Where direct tunnelling through the oxide limits a metal/oxide/n-Ge contact, the logarithmic slope of contact resistivity against oxide thickness, $s$, fixes only the product of the tunnelling mass $m$ and the barrier height $\varphi$: $s^2=8m\varphi/\hbar^2$. A second slope, taken after the barrier has been raised by a known $\delta$ at unchanged mass, supplies $s_2^2=8m(\varphi+\delta)/\hbar^2$ and separates the two factors. We solved this pair of equations by alternating substitution for model contacts with a rectangular barrier and a single parabolic oxide band, in the low-temperature, small-bias limit. The solution is also available in closed form, but the iteration shows how well a given shift determines it.

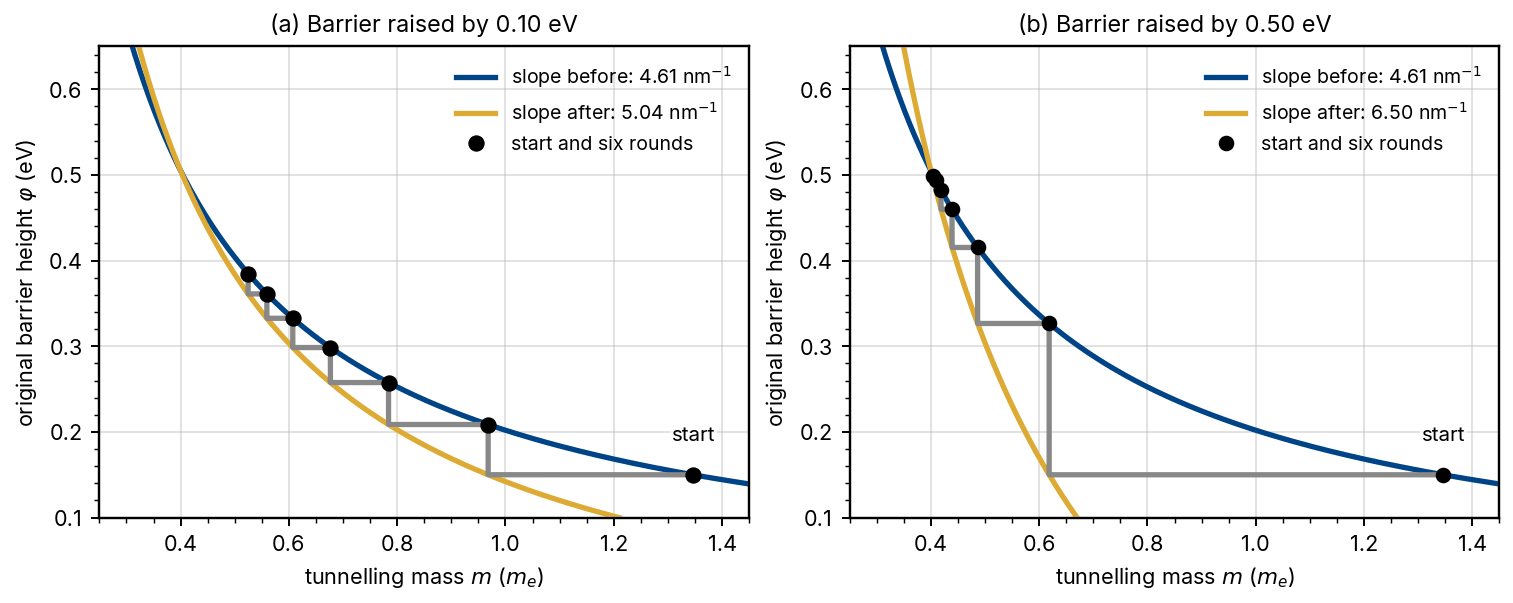

**Figure 1. Separating mass and barrier height with two tunnelling slopes.** Each curve joins all pairs $(m,\varphi)$ compatible with one calculated slope, before (blue) and after (yellow) the barrier is raised by (a) 0.10 eV and (b) 0.50 eV. The vertical axis gives the original barrier height in both cases, so the crossing is the common solution. Grey staircases show the alternating substitution: a horizontal tread takes the mass from the yellow curve at the current trial barrier, and a vertical riser takes the next trial barrier from the blue curve at that mass. Black dots mark the start and the result of each of six rounds. The original contact and the starting point are the same in both panels.

The risers obey an exact scaling law. With $s_1$ the slope before the shift and $\varphi_n$ the trial barrier after $n$ rounds, one tread and one riser give

$$\varphi_{n+1}=r(\varphi_n+\delta),\qquad r=\left(\frac{s_1}{s_2}\right)^2=\frac{\varphi_*}{\varphi_*+\delta},$$

where $\varphi_*$ is the barrier at the crossing. The map is linear, so the remaining error, $\varphi_*-\varphi_n$, shrinks by the same factor $r$ in every round, however far away the start lies. The slopes in the legends give $r\approx0.84$ in (a) and $0.50$ in (b). In (b), the first riser climbs from 0.15 to about 0.33 eV, and the second is half as high. Summing the geometric series gives a total climb of $0.18/(1-0.50)=0.36$ eV; added to the starting height, this lands on the level where the blue and yellow curves cross. The staircase in (a) has the same distance to cover, but six rounds leave about a third of it, which is the vertical gap between the uppermost dot and the crossing. The treads follow a different pattern. The first tread in (b) is more than five times as long as the second, because on the blue curve it is $1/m$, not $m$, that is proportional to $\varphi$ and therefore converges geometrically.

The factor that slows the staircase also amplifies experimental error. For independent relative uncertainties $\sigma_s/s$ of equal size in the two slopes, linear propagation gives

$$\frac{\sigma_m}{m}=\frac{2\sqrt{1+r^2}}{1-r}\,\frac{\sigma_s}{s}.$$

An uncertainty of 1% in each slope thus becomes about 16% in the mass for (a), but 4.5% for (b). The geometric origin is the angle at the crossing: in (a) the two curves run nearly together, so a small displacement of either moves their intersection a long way. The first riser provides a direct comparison of the two experiments. Since both staircases have the same total climb, its height is proportional to $1-r$, and it is three times as tall in (b).

A larger shift improves the conditioning, but it also places a heavier demand on the assumed band. If the oxide instead followed a symmetric two-band dispersion with a 3 eV gap $E_g$, for which $s^2\propto\varphi(1-\varphi/E_g)$, the same parabolic analysis applied to the barrier at the crossing would return roughly 0.7 eV for the 0.10 eV shift and 0.8 eV for the 0.50 eV shift. Both exceed the value at which the curves in Fig. 1 meet, and the better-conditioned experiment is the more biased. Disagreement between barriers extracted with two different shifts would therefore be a useful warning that the model is inadequate, though it would not by itself identify the band structure as the cause.

Within the parabolic model, the law transfers to other contacts without redrawing the curves, because $r$ depends only on $\delta/\varphi_*$; the mass drops out. Consider a 2 eV barrier, more typical of a wide-gap insulator, raised by the same 0.50 eV as in (b). Now $r=2/2.5=0.80$, so the staircase would crowd together much as in (a): six rounds would leave about a quarter of the initial error, and 1% slope uncertainties would become 13% in the mass. Recovering the halving seen in (b) would require a shift equal to the barrier itself, here 2 eV. When the barrier is unknown, the same criterion can be applied to the measured slopes alone: the error halves in each round when raising the barrier steepens the slope by a factor of $\sqrt2$.